TENSION EFFECT: THE CLASSICAL ASSUMPTION IN THE THERMAL CONTRACTION

An atom that vibrates sideways between two stiff bonds pulls its neighbours together. In the classical limit the resulting coefficient of linear expansion is

  α_cl = −k_B / (m ω_T² r²).

This page examines one assumption in that formula: that each transverse vibration has the classical thermal energy k_B T. Dropping it gives a first correction that is positive and independent of ω_T.

1. Model and conventions

An atom of mass m sits midway between two neighbours on a straight line. Each bond has length r and energy φ(r), with φ₁ = dφ/dr and φ₂ = d²φ/dr². A separate bending stiffness k_bend, taken as independent of r, resists sideways motion. There are two equivalent transverse directions.

First hold the neighbours fixed. A sideways displacement u lengthens each bond to √(r² + u²) ≈ r + u²/(2r). The two bonds then add φ₁u²/r to the energy, so

  m ω_T² = k_bend + 2φ₁/r.

For motion along the line, m ω_L² = 2φ₂. Define the Grüneisen parameter with respect to length, γ_T = −d ln ω_T / d ln r. Differentiating m ω_T² and then setting the tension φ₁ to zero gives

  γ_T = −ω_L² / (2ω_T²).

The sign is negative because stretching the bonds creates tension, and tension raises ω_T. No temperature appears in this step, so the classical assumption has not entered yet.

2. Where the assumption enters

Now take the stiff-bond limit. Both bonds keep the length r, the neighbours are free to slide along the line, and no external force acts on them. The restoring stiffness is then m ω_T² = k_bend.

Let s be half the distance between the neighbours. With u⊥² = u_x² + u_y²,

  s = √(r² − u⊥²) ≈ r − u⊥²/(2r).

The sliding speed of a neighbour is proportional to the product of u⊥ and its rate of change. Its kinetic energy is therefore of fourth order in the vibration and is dropped, as are the u⊥⁴ terms in s. The thermal average gives the strain

  ε = (⟨s⟩ − r)/r = −⟨u⊥²⟩/(2r²).

This holds for classical and quantum vibrations alike. The assumption enters in the next line, through equipartition:

  m ω_T² ⟨u_x²⟩ = k_B T,  and the same for u_y.

Hence ⟨u⊥²⟩ = 2k_B T/(m ω_T²) and ε = −k_B T/(m ω_T² r²). With α = dε/dT, which refers the expansion to the fixed length r, this is α_cl.

3. Dropping the assumption

A quantum harmonic oscillator in level n has m ω_T² ⟨u_x²⟩ = ħω_T (n + 1/2). Averaging over the levels with Boltzmann weights gives

  m ω_T² ⟨u_x²⟩ = (ħω_T/2) coth(x/2),  x = ħω_T/(k_B T).

Adding the two directions, the strain becomes

  ε = −[ħ/(2m ω_T r²)] coth(x/2).

Differentiate with respect to T, using dx/dT = −x/T:

  α = α_cl g(x),  g(x) = (x/2)² / sinh²(x/2).

For small x,

  g(x) = 1 − x²/12 + terms of order x⁴.

The first correction to the expansion coefficient is therefore

  Δα = −α_cl x²/12 = +ħ² / (12 m r² k_B T²).

The frequency has cancelled: α_cl contains 1/ω_T² and x² contains ω_T². At this order, a softer vibration has a larger classical contraction but the same absolute correction.

A sign needs care here. The same expansion applied to the displacement gives

  ⟨u⊥²⟩ = [2k_B T/(m ω_T²)] (1 + x²/12 + …).

Quantum motion makes the mean square displacement larger, yet it makes the contraction per kelvin smaller. The added term in ⟨u⊥²⟩ is proportional to 1/T, so it falls on heating and its derivative opposes the classical one.

4. Size in a model gate oxide at low temperature

Take a model gate oxide built from such straight bridges, with an oxygen atom of mass 16 amu in the middle of each. The assumed bond length is r = 0.16 nm and the assumed transverse quantum is ħω_T = 10 meV. The numbers below belong to this model. The highest temperature considered is 70 K.

The classical coefficient is α_cl = −8.79 × 10⁻⁵ K⁻¹ at every temperature. At 70 K the first correction is

  Δα = +2.01 × 10⁻⁵ K⁻¹,

which is 22.9 % of the classical magnitude. The full factor g(x) gives a reduction of 20.1 %.

On cooling, the correction grows as 1/T²:

  T (K) | x | x²/12 | 1 − x²/12 | g(x) | α = α_cl g(x) (K⁻¹)
  70 | 1.66 | 0.229 | 0.771 | 0.799 | −7.03 × 10⁻⁵
  50 | 2.32 | 0.449 | 0.551 | 0.650 | −5.72 × 10⁻⁵
  30 | 3.87 | 1.25 | −0.247 | 0.326 | −2.87 × 10⁻⁵

The last row shows why the first correction must not be carried down to low temperature by itself. The truncated factor 1 − x²/12 changes sign at x = √12, which is

  T₀ = ħω_T/(√12 k_B) = 33.5 K

in this model. Below T₀ the truncated formula predicts expansion on heating. The full factor is a ratio of squares and stays positive at every T > 0, so the model contracts on heating there too.

Truncating g(x) after its first correction gives one of the three curves of α against T plotted here, beside the full and the classical results, with m = 16 amu, r = 0.16 nm and ħω_T = 10 meV held fixed. The truncated curve lies close to the full one at the highest temperatures, but on cooling it turns upward and crosses zero at T₀. The full curve stays negative and moves towards zero.

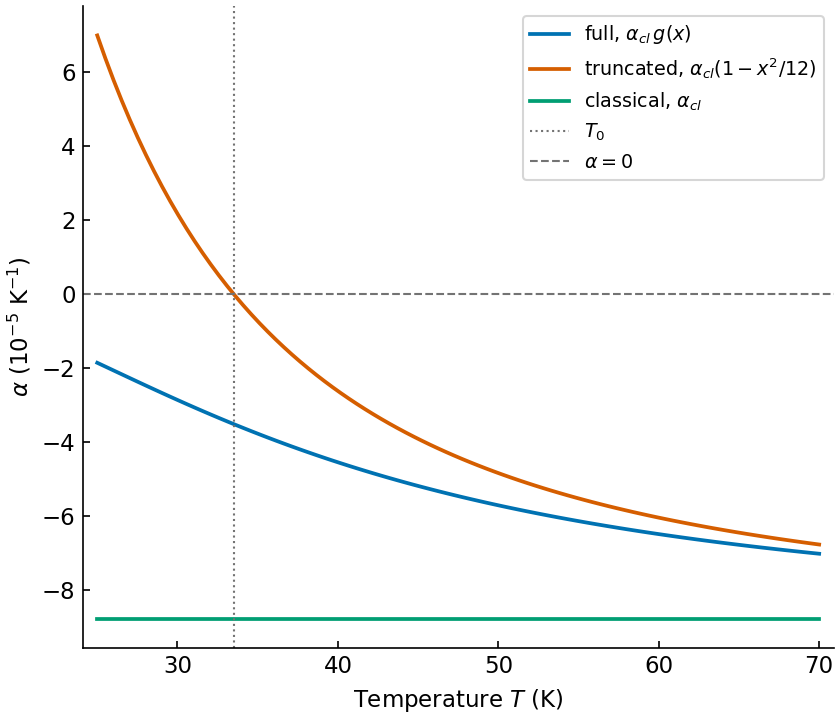

As T approaches zero, coth(x/2) approaches 1 and the strain approaches

  ε₀ = −ħ/(2m ω_T r²) = −0.510 %.

This zero-point shortening is constant, so it adds nothing to α. What remains of α follows from g(x) ≈ x² exp(−x) for large x: the contraction per kelvin dies out exponentially as the transverse vibrations freeze into their ground state.

5. Working rule

Compute x first. If x²/12 is small compared with 1, use α_cl and add ħ²/(12 m r² k_B T²). Otherwise use α_cl g(x). Both forms rest on the premises above: rigid bonds, zero external force, harmonic transverse vibrations of a single frequency, and displacements small compared with r.